Dear colleague,

The mean seeded length of a narrow amorphous wire rests on a nucleation rate that has its steady value from the first instant of the anneal. If the rate instead builds up with a time lag $\theta$, the first correction is an added length $v\theta$, where $v$ is the speed of the regrowth front. It depends neither on the cross-section nor on the detailed shape of the build-up.

## The result with a steady rate

Take an amorphous wire of cross-section $A$ that occupies $x>0$, long enough to be treated as endless. A crystalline seed fills the section at $x=0$. At $t=0$ the temperature steps to its final value, and the seeded front starts to move as $x=vt$. Random grains nucleate in the remaining amorphous material, independently of each other, at a rate $I$ per volume and time. The wire is so narrow that a new grain is taken to fill the section at once. Its two ends then advance along the wire at the same speed $v$, and growth stops where two crystals meet.

Ask whether the point $x$ becomes part of the seeded crystal. The seeded front would arrive there at time $x/v$. A grain born at position $x'$ and time $t$ gets there first if

$$t+\frac{|x'-x|}{v}<\frac{x}{v}.$$

At a given time $t<x/v$, the dangerous positions therefore run from $vt$ to $2x-vt$. They begin at the seeded front and cover a length $2(x-vt)$. In the plane of position and time they form a triangle.

The point is seeded if no grain is born in this triangle, and lost if one is:

- A grain born ahead of the front and short of $x$ lies in the triangle and blocks the way.
- A grain born beyond $x$ that meets the front before $x$ has already passed $x$, so it lies in the triangle too.

To count births, let nucleation events be scattered over the whole wire as a Poisson process, and discard those that fall in crystal. This leaves the condition unchanged. A discarded event inside the triangle lies ahead of the seeded front's free path, so it fell in an earlier random grain. That grain reaches $x$ no later than the discarded one would have, and its own birth is therefore in the triangle as well.

The seeded fraction $S(x)$, averaged over many equal wires, is thus the Poisson probability of an empty triangle. For a rate $I(t)$ that may vary in time,

$$S(x)=\exp\left[-2A\int_0^{x/v}I(t)\,(x-vt)\,dt\right].$$

**This is where the assumption enters.** With $I(t)=I$ at all $t>0$, the rate comes out of the integral, which leaves $x^2/(2v)$. Hence

$$S_0(x)=e^{-\kappa x^2},\qquad \kappa=\frac{IA}{v}.$$

The seeded part is one unbroken piece that starts at $x=0$, so its mean length is the integral of the seeded fraction:

$$L_0=\int_0^\infty e^{-\kappa x^2}dx=\frac12\sqrt{\frac{\pi v}{IA}}.$$

For a round wire of diameter $d$, $A=\pi d^2/4$ and $L_0=\sqrt{v/I}\,/d$.

## Letting the rate build up

Now write

$$I(t)=I\,[1-g(t)],$$

where $g$ is the missing share of the steady rate. Let $g$ lie between 0 and 1 and fall off at least exponentially at late times. Two of its moments will be needed:

$$\theta=\int_0^\infty g\,dt,\qquad M=\int_0^\infty t\,g\,dt.$$

The time $\theta$ is the lag. Long after the build-up, the number of nuclei per volume formed in material that is still amorphous is $I(t-\theta)$, as if steady nucleation had started at $t=\theta$. The front and the ends of the grains keep their constant speed $v$ throughout, so nothing but the nucleation rate has been changed.

The seeded fraction becomes

$$S(x)=e^{-\kappa x^2+\delta(x)},\qquad \delta(x)=2\kappa v\int_0^{x/v}(x-vt)\,g(t)\,dt.$$

The missing nuclei make $\delta$ positive or zero, so the seeded fraction cannot fall below its steady-rate value.

For a short lag, expand $e^{\delta}=1+\delta+\delta^2/2+\dots$ The term linear in $\delta$ changes the mean length by

$$\int_0^\infty e^{-\kappa x^2}\delta\,dx=2\kappa v\int_0^\infty g(t)\left[\int_{vt}^\infty (x-vt)\,e^{-\kappa x^2}dx\right]dt,$$

where the order of integration has been exchanged. For small $\sqrt{\kappa}\,vt$ the bracket is

$$\frac{1}{2\kappa}-vt\,L_0+\dots$$

Its first term gives

$$2\kappa v\cdot\frac{1}{2\kappa}\int_0^\infty g\,dt=v\theta.$$

The factor $\kappa$ has cancelled, and with it the cross-section and the steady nucleation rate. The corrected mean length is

$$\boxed{L\simeq \frac12\sqrt{\frac{\pi v}{IA}}+v\theta}$$

The added length is the distance the front covers during the lag.

## What the shape of the build-up does

The next term shows when the first correction suffices. The second term of the bracket contributes $-2\kappa v^2M L_0$. In the quadratic term of the expansion, the leading form $\delta\simeq2\kappa v\theta x$ is enough, and it contributes

$$\frac12(2\kappa v\theta)^2\int_0^\infty x^2e^{-\kappa x^2}dx=\kappa v^2\theta^2L_0.$$

Adding the two and using $\kappa=\pi/(4L_0^2)$, we find

$$L=L_0+v\theta+\frac{\pi}{4}\,\frac{v^2(\theta^2-2M)}{L_0}+\dots$$

The shape of the build-up first appears in this last term, through $M$. For a fixed shape, the expansion proceeds in powers of $v\theta/L_0$.

Two shapes with the same lag make the point concrete.

**Sharp start.** No grains form before $\theta$, and the rate is steady afterwards. Then $M=\theta^2/2$ and the last term vanishes. The integral for $S$ can also be done without expansion. It gives $S=1$ up to $x=v\theta$, and

$$S=e^{-\kappa(x-v\theta)^2}$$

beyond. The mean length is then $L_0+v\theta$ with no further terms.

**Exponential build-up.** Here $g=e^{-t/\theta}$, so $M=\theta^2$. With $\ell=v\theta$,

$$S=\exp\left\{-\kappa\left[x^2-2\ell x+2\ell^2\left(1-e^{-x/\ell}\right)\right]\right\},$$

and the mean length is $L_0+\ell-\pi\ell^2/(4L_0)+\dots$ Some grains now form before $\theta$, when the triangle is wide, and they cost part of the gain.

## The size in a nanowire

Consider a model of an amorphous silicon nanowire, 20 nm in diameter and held at 600 °C. The temperature acts through three kinetic parameters, all assumed here:

- a growth speed $v=$ 1 nm/s;
- a steady nucleation rate $I=$ 10⁹ cm$^{-3}$ s$^{-1}$;
- a lag $\theta=$ 10000 s.

The lengths below are therefore those of the model, not measured properties of silicon.

The steady-rate formula gives $L_0=$ 50 µm. The ratio $d/L_0$ is 4.00 × 10⁻⁴, so the wire is narrow in the sense used above. The first correction is

$$v\theta=\text{10 µm},$$

which is 20 percent of $L_0$. The corrected mean length is 60 µm.

The table compares this with the two build-up shapes. Their mean lengths come from integrating the full $S(x)$, without expansion in the lag. The last column gives the seeded fraction at a depth of 50 µm.

| Nucleation rate | Mean seeded length (µm) | Seeded fraction |
|---|---:|---:|
| steady from $t=0$ | 50 | 0.456 |
| sharp start at $\theta$ | 60 | 0.605 |
| exponential build-up | 58.6 | 0.586 |

For the exponential build-up, the full increase over $L_0$ is 8.65 µm, against the first-order value of 10 µm. The second-order term, −1.57 µm, accounts for most of the difference.

The plot below shows the added length $L-L_0$ against the lag for both build-up shapes, with $v=$ 1 nm/s and $I=$ 10⁹ cm$^{-3}$ s$^{-1}$ held fixed. The sharp start gives the straight line $v\theta$ at every diameter. The curves for the exponential build-up, drawn for three diameters, merge with this line at short lags and fall below it at longer ones, most strongly in the thickest wire.

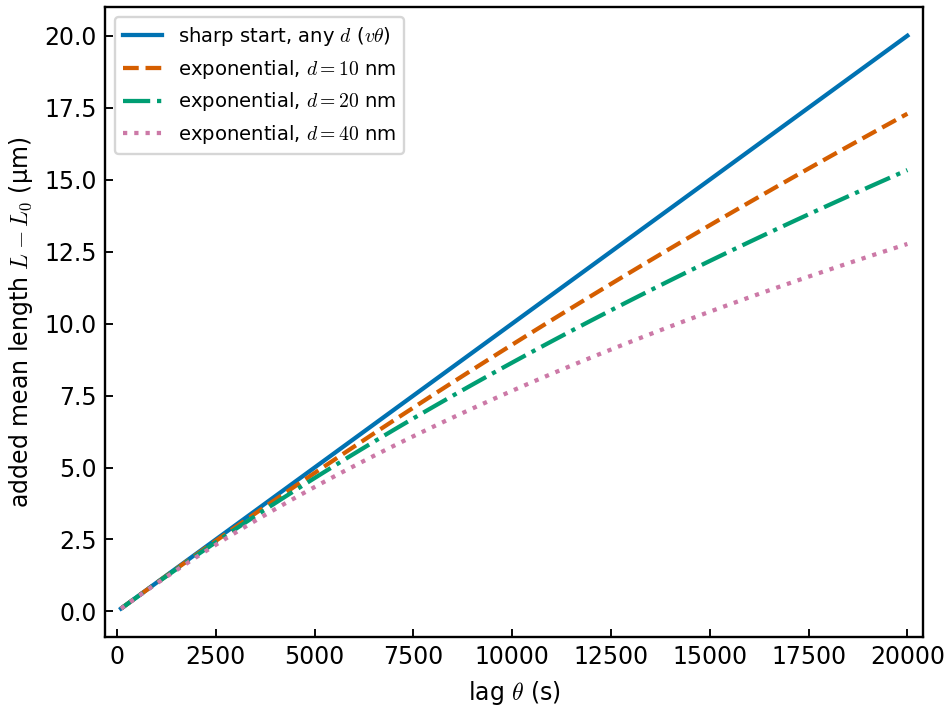

## What this changes in your analysis

Suppose you measure a mean seeded length $L$ and deduce the nucleation rate from the steady-rate formula. You would obtain

$$I_{\text{app}}=\frac{\pi v}{4AL^2}.$$

With the first correction included, $L=L_0+v\theta$, and the ratio to the true steady rate is

$$\frac{I_{\text{app}}}{I}=\left(\frac{L_0}{L_0+v\theta}\right)^2.$$

In the model wire this ratio is 0.694. The neglected lag passes for a lower nucleation rate.

Two diameters separate the effects, provided that $v$, $I$ and $\theta$ are the same in both wires. For a round wire, multiply the corrected length by $d$:

$$d\,L=\sqrt{\frac{v}{I}}+v\theta\,d.$$

To first order in the lag, the product $dL$ is a straight line in $d$. Its slope is the added length $v\theta$, and its intercept is $\sqrt{v/I}$. From mean lengths $L_1$ and $L_2$ at diameters $d_1$ and $d_2$,

$$v\theta=\frac{d_2L_2-d_1L_1}{d_2-d_1}.$$

An independent value of $v$ then turns the slope into the lag and the intercept into the steady nucleation rate.

The same line shows which wires are most affected. The relative correction is

$$\frac{v\theta}{L_0}=\theta\,d\,\sqrt{vI},$$

so at fixed kinetic parameters it doubles when the diameter doubles. A thicker wire has a shorter $L_0$, while the length gained during the lag stays the same.